# Field onset and trapped charge of a sharp hole-trap level

## 1. Conventions and premises

A p-channel transistor is stressed with a negative gate bias. The depth $x$ runs from the silicon interface, $x=0$, to the gate, $x=t_{\rm ox}$. The elementary charge is $q>0$, and $\varepsilon$ is the absolute permittivity of the dielectric. Energies are electron energies, so an electrostatic potential $\varphi$ contributes $-q\varphi$.

The field component along $+x$ is $\mathcal E(x)=-d\varphi/dx$. The oxide voltage and the oxide field are defined by

$$V_{\rm ox}=\varphi(0)-\varphi(t_{\rm ox}),\qquad F=\frac{V_{\rm ox}}{t_{\rm ox}},$$

and both are positive under stress. The field at the interface is $F_s=\mathcal E(0)$.

- **P1, geometry.** The dielectric is planar and homogeneous. It holds no charge other than that of the traps, which is treated as a continuous density depending on $x$.
- **P2, traps.** The traps are independent and have a uniform number density $N$ per volume. Each is either neutral or holds one hole, with charge $+q$. All are neutral before stress.
- **P3, sharp level.** The traps share one transition level $E_T$, which follows the local electrostatic potential. At $x=0$ under stress it lies $\Delta>0$ below the channel Fermi level $E_F$. The distance $\Delta$ does not depend on the field.
- **P4, equilibrium with the channel.** The traps exchange carriers with the channel and not with the gate. The stress lasts long enough for traps at every depth to reach equilibrium.
- **P5, readout.** The trapped charge stays frozen while the threshold voltage is read. Threshold means a fixed state of the silicon, with fixed surface potential $\psi_s$ and fixed charge per area $Q_s$.
- **P6, no charge feedback.** The trapped charge is left out of the potential that sets the trap energies.
- **P7, step occupation.** The occupation is taken in the limit of temperature $T\to0$.

Section 7 lifts P7, and Section 8 lifts P6.

## 2. Threshold shift of a given charge profile

Let $p(x)$ be the probability that a trap at depth $x$ holds a hole. The charge density is $\rho(x)=qNp(x)$. Gauss's law, $\varepsilon\,d\mathcal E/dx=\rho$, integrates to

$$\mathcal E(x)=F_s+\frac1\varepsilon\int_0^x\rho(s)\,ds. \tag{1}$$

A second integration, across the whole layer, gives $V_{\rm ox}$. The double integral covers the triangle $0<s<x<t_{\rm ox}$. With the order exchanged, $x$ runs from $s$ to $t_{\rm ox}$ and supplies the factor $t_{\rm ox}-s$. After renaming the variable,

$$V_{\rm ox}=F_s\,t_{\rm ox}+\frac1\varepsilon\int_0^{t_{\rm ox}}(t_{\rm ox}-x)\,\rho(x)\,dx. \tag{2}$$

The gate voltage is the sum of the potential steps from the silicon bulk to the gate,

$$V_G=V_{\rm FB}+\psi_s-V_{\rm ox},$$

where the constant $V_{\rm FB}$ is the flat-band voltage of the uncharged stack.

At threshold, P5 fixes $\psi_s$ and $Q_s$. The field vanishes in the silicon bulk, so Gauss's law gives $\varepsilon F_s=Q_s$, and $F_s$ is fixed too. Subtracting the threshold voltage before stress from that after stress leaves the integral in (2):

$$\Delta V_{\rm th}=-\frac{qN}{\varepsilon}\int_0^{t_{\rm ox}}(t_{\rm ox}-x)\,p(x)\,dx. \tag{3}$$

Trapped holes make the threshold voltage more negative. Each hole is weighted by its distance from the gate: the weight is largest at the channel and zero at the gate.

## 3. The trap level in the field

Under P6 the field during stress is uniform, $\mathcal E=F$, and $\varphi(x)=\varphi(0)-Fx$. The electron energy $-q\varphi$ therefore rises by $qFx$ between the interface and depth $x$. With P3,

$$E_T(x)-E_F=-\Delta+qFx=qF\,(x-x_0), \tag{4}$$

where

$$x_0=\frac{\Delta}{qF}. \tag{5}$$

The level lies below the channel Fermi level for $x<x_0$ and above it for $x>x_0$. A stronger field moves the crossing depth $x_0$ toward the channel.

## 4. Occupation

The level $E_T$ is the free energy of the neutral trap minus that of the positive trap, so any degeneracy factor is included in it. Capturing a hole means passing one electron from the trap to the channel, a reservoir of chemical potential $E_F$. This changes the grand potential by $E_F-E_T$. The Gibbs distribution then gives

$$\frac{p}{1-p}=\exp\frac{E_T(x)-E_F}{k_BT}.$$

Solving for $p$ and inserting (4),

$$p(x)=\frac{1}{1+e^{-(x-x_0)/w}},\qquad w=\frac{k_BT}{qF}. \tag{6}$$

The field maps the thermal energy $k_BT$ onto the length $w$.

The time scale in P4 follows from the rate equation of a two-state trap. Let $k_c$ and $k_e$ be the hole capture and emission rates at a given depth, constant at fixed field. The occupation $P$ after a stress time $t_s$ obeys

$$\frac{dP}{dt_s}=k_c(1-P)-k_eP.$$

Detailed balance requires $k_c/k_e=p/(1-p)$, so the stationary value $k_c/(k_c+k_e)$ equals $p$. With the neutral start of P2,

$$P=p\left[1-e^{-(k_c+k_e)t_s}\right]. \tag{7}$$

P4 thus requires $(k_c+k_e)\,t_s\gg1$ at every depth. Equation (7) also shows that $P\le p$. Since the weight in (3) is non-negative, the equilibrium value of $|\Delta V_{\rm th}|$ is an upper bound on the shift after any finite stress time at the same field.

Under P7 the width $w$ tends to zero and (6) becomes a step:

$$p(x)=\begin{cases}0,&x<x_0,\\ 1,&x>x_0.\end{cases} \tag{8}$$

The traps beyond depth $x_0$ are charged, and those nearer the channel stay neutral.

## 5. Onset, charge and threshold shift

**Onset.** The layer contains charged traps if and only if $x_0<t_{\rm ox}$. By (5) this means $F>F_0$, with

$$\boxed{F_0=\frac{\Delta}{q\,t_{\rm ox}}} \tag{9}$$

At $F=F_0$ the level reaches $E_F$ at the gate side. The corresponding oxide voltage is $F_0t_{\rm ox}=\Delta/q$, independent of thickness. Equations (5) and (9) combine to $x_0/t_{\rm ox}=F_0/F$.

**Charge.** For $F>F_0$ the charged slab extends from $x_0$ to $t_{\rm ox}$. Its charge per area is

$$Q=qN\,(t_{\rm ox}-x_0)=qNt_{\rm ox}\left(1-\frac{F_0}{F}\right). \tag{10}$$

**Shift.** Insert (8) in (3). The integral is

$$\int_{x_0}^{t_{\rm ox}}(t_{\rm ox}-x)\,dx=\left[-\tfrac12(t_{\rm ox}-x)^2\right]_{x_0}^{t_{\rm ox}}=\tfrac12(t_{\rm ox}-x_0)^2.$$

Under P1 to P7 the shift is therefore negative, with magnitude

$$\boxed{|\Delta V_{\rm th}|=\frac{qN}{2\varepsilon}\left(t_{\rm ox}-\frac{\Delta}{qF}\right)^2,\qquad F>F_0} \tag{11}$$

and it is zero for $F\le F_0$. Denote this function of the field by $S(F)$:

$$S(F)=\begin{cases}0,&F\le F_0,\\[2pt] V_N\left(1-\dfrac{F_0}{F}\right)^2,&F>F_0,\end{cases}\qquad V_N=\frac{qNt_{\rm ox}^2}{2\varepsilon}. \tag{12}$$

The scale $V_N$ is the magnitude of (3) with every trap charged. $S$ approaches it as $F\to\infty$.

## 6. Consequences

**Quadratic onset.** The centroid of the slab lies at $(t_{\rm ox}+x_0)/2$, a distance $(t_{\rm ox}-x_0)/2$ from the gate. Equation (11) is the product of $Q/\varepsilon$ and this distance. Both factors start linearly in $F-F_0$, so to leading order above the onset

$$S\simeq V_N\left(\frac{F-F_0}{F_0}\right)^2.$$

Both $S$ and its slope are continuous at $F_0$.

**Apparent charge.** Define $Q_{\rm app}=C_{\rm ox}S$, with $C_{\rm ox}=\varepsilon/t_{\rm ox}$. By (3) this is the sheet charge that would give the same shift if placed at the interface. From (10) and (11),

$$\frac{Q_{\rm app}}{Q}=\frac{t_{\rm ox}-x_0}{2t_{\rm ox}}=\frac12\left(1-\frac{F_0}{F}\right)<\frac12. \tag{13}$$

The apparent charge is less than half of the trapped charge at every field above the onset.

**Field exponent.** Differentiating (12) for $F>F_0$,

$$S'(F)=\frac{2V_NF_0\,(F-F_0)}{F^3},\qquad S''(F)=\frac{2V_NF_0\,(3F_0-2F)}{F^4}. \tag{14}$$

The local power-law exponent is

$$m=\frac{d\ln S}{d\ln F}=\frac{2F_0}{F-F_0}. \tag{15}$$

It diverges at the onset, equals 2 at $F=2F_0$ and tends to zero at high field. Because $m$ falls with $F$, $\ln S$ is concave in $\ln F$. A power law tangent to $S$ at one stress field therefore overestimates $S$ at every other field.

**Steepest slope.** By (14), $S''$ changes sign from positive to negative at $F=3F_0/2$. The slope has its maximum there, so at all fields

$$0\le S'(F)\le\frac{8V_N}{27F_0}. \tag{16}$$

**Linear form.** Above the onset $\sqrt S=\sqrt{V_N}\,(1-F_0/F)$ is a straight line in $1/F$. It has the intercept $\sqrt{V_N}$ at $1/F=0$ and reaches zero at $1/F=1/F_0$. With $t_{\rm ox}$ and $\varepsilon$ known, these intercepts fix both trap parameters: $\Delta=qF_0t_{\rm ox}$ and $N=2\varepsilon V_N/(qt_{\rm ox}^2)$.

## 7. Finite temperature

Keep P1 to P6 and use the full occupation (6). Substitute $y=(x-x_0)/w$. The limits $x=0$ and $x=t_{\rm ox}$ become $y=-a$ and $y=b$, with

$$a=\frac{\Delta}{k_BT},\qquad b=\frac{qFt_{\rm ox}-\Delta}{k_BT}.$$

Fields above the onset have $b>0$. Since $t_{\rm ox}-x=w(b-y)$, the magnitude of (3) is

$$S_T=\frac{qNw^2}{\varepsilon}\int_{-a}^{b}\frac{b-y}{1+e^{-y}}\,dy.$$

The factor $1/(1+e^{-y})$ is the derivative of $\ln(1+e^y)$. Define the next antiderivative,

$$L(y)=\int_{-\infty}^{y}\ln(1+e^s)\,ds.$$

Integrate by parts. The boundary term vanishes at $y=b$ and contributes $-(a+b)\ln(1+e^{-a})$ at $y=-a$:

$$S_T=\frac{qNw^2}{\varepsilon}\left[L(b)-L(-a)-(a+b)\ln(1+e^{-a})\right]. \tag{17}$$

Three properties of $L$ reduce this expression.

1. The inequality $0<\ln(1+z)<z$ for $z>0$ gives $0<L(y)<e^y$.
2. Integrating the series of the logarithm term by term gives $L(0)=\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$.
3. The derivative of $L(y)+L(-y)$ is $\ln(1+e^y)-\ln(1+e^{-y})=y$. Integrating from zero gives $L(y)+L(-y)=y^2/2+\pi^2/6$.

For $b>0$, replace $L(b)$ in (17) by means of property 3. Since $wb=t_{\rm ox}-x_0$, the term $b^2/2$ reproduces (11), and

$$S_T=S\left[1+\frac{\pi^2}{3b^2}-\frac{2r}{b^2}\right], \tag{18}$$

with the remainder $r=L(-b)+L(-a)+(a+b)\ln(1+e^{-a})$. Property 1 and the inequality behind it bound the remainder:

$$0<r<e^{-b}+(1+a+b)\,e^{-a}. \tag{19}$$

As $T\to0$ at fixed $F>F_0$, both $a$ and $b$ grow as $1/T$. The bracket in (18) tends to 1, which recovers (11). The leading relative correction, $\pi^2/(3b^2)$, is positive and quadratic in temperature.

For $b\le0$, dropping the two negative terms of (17) gives

$$0<S_T<\frac{qNw^2}{\varepsilon}\,e^{b},\qquad b=-\frac{qt_{\rm ox}(F_0-F)}{k_BT}.$$

At finite temperature the onset thus has a tail. The exponential factor in its bound falls by $e$ for each field step $k_BT/(qt_{\rm ox})$ below $F_0$.

## 8. Charge feedback

Restore P7 and drop P6. Hold the oxide voltage $V_{\rm ox}=Ft_{\rm ox}>0$ fixed during stress, and let the trap level follow the field (1).

First, $F_s$ is positive. If it were not, the level would start below $E_F$ and never rise, no trap would charge, and (2) would give $V_{\rm ox}\le0$.

Next, $\rho\ge0$ in (1) gives $\mathcal E(x)\ge F_s>0$. The level rises monotonically with depth and crosses $E_F$ at most once. The region in front of the crossing is neutral and has the uniform field $F_s$, so the crossing lies at $\Delta/(qF_s)$.

The charge profile is again the step (8), with $F_s$ in place of $F$. The magnitude $v$ of the threshold shift is therefore $v=S(F_s)$: equation (11) remains valid with feedback when its field is read as the interface field.

The integral term in (2) equals $v$, so $Ft_{\rm ox}=F_st_{\rm ox}+v$. Eliminating $F_s$,

$$v=S\!\left(F-\frac{v}{t_{\rm ox}}\right). \tag{20}$$

The left side increases strictly with $v$, and the right side does not increase. The left side is at most the right side at $v=0$ and at least the right side at $v=S(F)$. There is thus one solution, and it lies in $0\le v\le S(F)$. It is zero if and only if $S(F)=0$, so feedback leaves the onset field $F_0$ unchanged.

For a lower bound, apply the mean value theorem to (20) with the slope limit (16):

$$S(F)-v=S(F)-S\!\left(F-\frac{v}{t_{\rm ox}}\right)\le\frac{8V_N}{27F_0}\,\frac{v}{t_{\rm ox}}.$$

Inserting $V_N$ from (12) and $F_0$ from (9),

$$\frac{S(F)}{1+\kappa}\le v\le S(F),\qquad \kappa=\frac{4q^2Nt_{\rm ox}^2}{27\,\varepsilon\Delta}. \tag{21}$$

The condition $\kappa\ll1$ is sufficient for P6 at every stress field: feedback lowers the shift by a fraction no larger than $\kappa$.

## 9. Numerical illustration

Take a model SiON layer on silicon, with $t_{\rm ox}$ = 2 nm, stressed at $F$ = 7 MV/cm. The assumed model parameters are a relative permittivity $\varepsilon/\varepsilon_0$ = 5, a trap density $N$ = 10¹⁹ cm⁻³ and a level depth $\Delta$ = 0.8 eV. All results below belong to this model.

The oxide voltage is 1.40 V, which exceeds $\Delta/q$, so the stress is above the onset. Under P1 to P7:

| Quantity | Equation | Value |
|---|---|---|
| Onset field $F_0$ | (9) | 4 MV/cm |
| Crossing depth $x_0$ | (5) | 1.14 nm |
| Slab width $t_{\rm ox}-x_0$ | (5) | 0.857 nm |
| Trapped holes per area $Q/q$ | (10) | 8.57 × 10¹¹ cm⁻² |
| Apparent holes per area $Q_{\rm app}/q$ | (13) | 1.84 × 10¹¹ cm⁻² |
| Shift scale $V_N$ | (12) | 72.4 mV |
| Shift magnitude $S$ | (11) | 13.3 mV |
| Local field exponent $m$ | (15) | 2.67 |

Lifting P7 at $T$ = 400 K gives $w$ = 0.0492 nm, $a$ = 23.2 and $b$ = 17.4. The bound (19) on $r$ is 3.1 × 10⁻⁸. Equation (17) gives $S_T$ = 13.4 mV, which is 1.1 % above $S$.

Lifting P6 instead gives $\kappa$ = 0.0268, so (21) confines $v$ between 12.9 mV and 13.3 mV. Solving (20) yields an interface field of 6.94 MV/cm and $v$ = 13.0 mV, which is 2.5 % below $S$.

The two corrections have opposite signs, and each is smaller than a twentieth of the step-model result, $\Delta V_{\rm th}$ = −13.3 mV.

Lifting P7 or P6 turns the step-model shift $S$ of (12) into $S_T$ of (17) or $v$ of (20), and the figure plots all three against the stress field for the same layer, with $t_{\rm ox}$ = 2 nm and, for $S_T$, $T$ = 400 K. The step-model shift is zero up to $F_0$ = 4 MV/cm and starts quadratically above it. Finite temperature rounds this onset into a small tail, while feedback leaves the onset in place and lowers the shift above it by a fraction no larger than $\kappa$ = 0.0268.

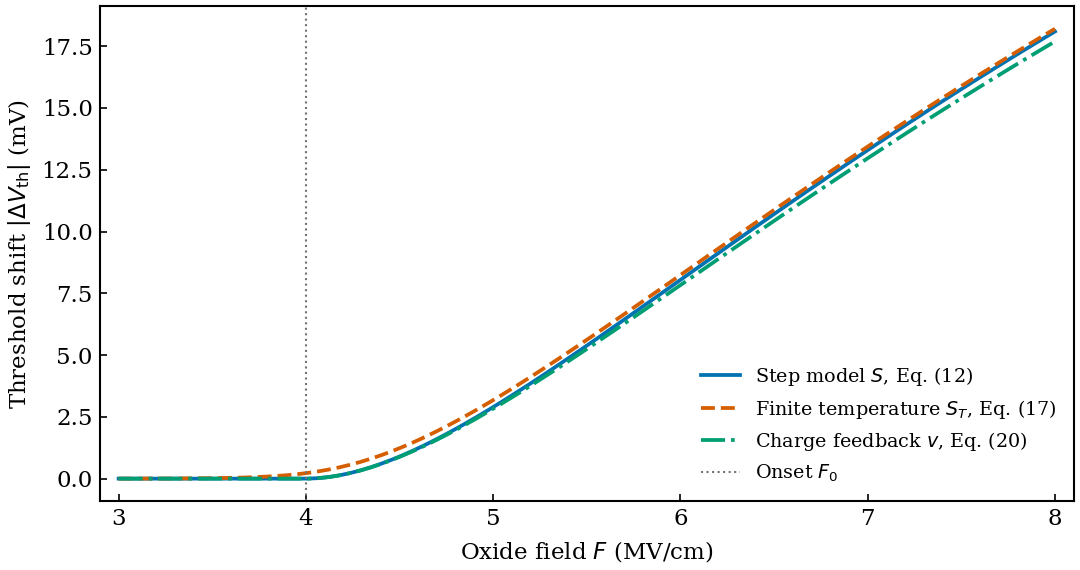

